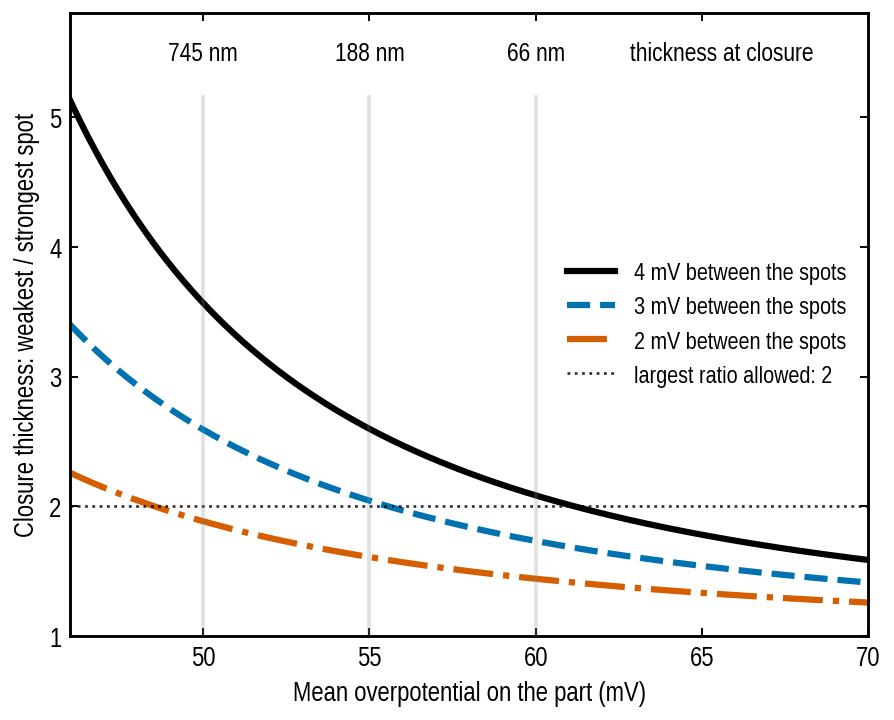

# Choosing an overpotential for an uneven part

The purpose is a plated film whose closure thickness, reached when 99% of the surface is covered, differs by at most a factor of two across the part. The curves come from a nucleation-and-growth model with steady nucleation, ample sites and a deliberately low surface energy.

Suppose two spots differ by 3 mV at a mean of 50 mV. If that difference stays fixed, the blue dashed curve gives the lowest acceptable setting where it meets the dotted line.

But a difference caused by resistance grows with current. From 50 to 60 mV the model current rises by a factor of 1.28, so 3 mV becomes about 3.8 mV. At 60 mV the part then belongs close to the black curve, and the margin promised by the blue one is gone.

## Next calculation

Compute the potential distribution over the part at mean overpotentials of 50 and 60 mV, with electrolyte resistance included.

- **Difference still 3 mV:** choose a setting just right of the blue crossing.
- **Difference near 3.8 mV:** move just right of the black crossing, and recompute the difference there before accepting it.

For a real metal, first replace these curves with ones based on its measured closure thicknesses.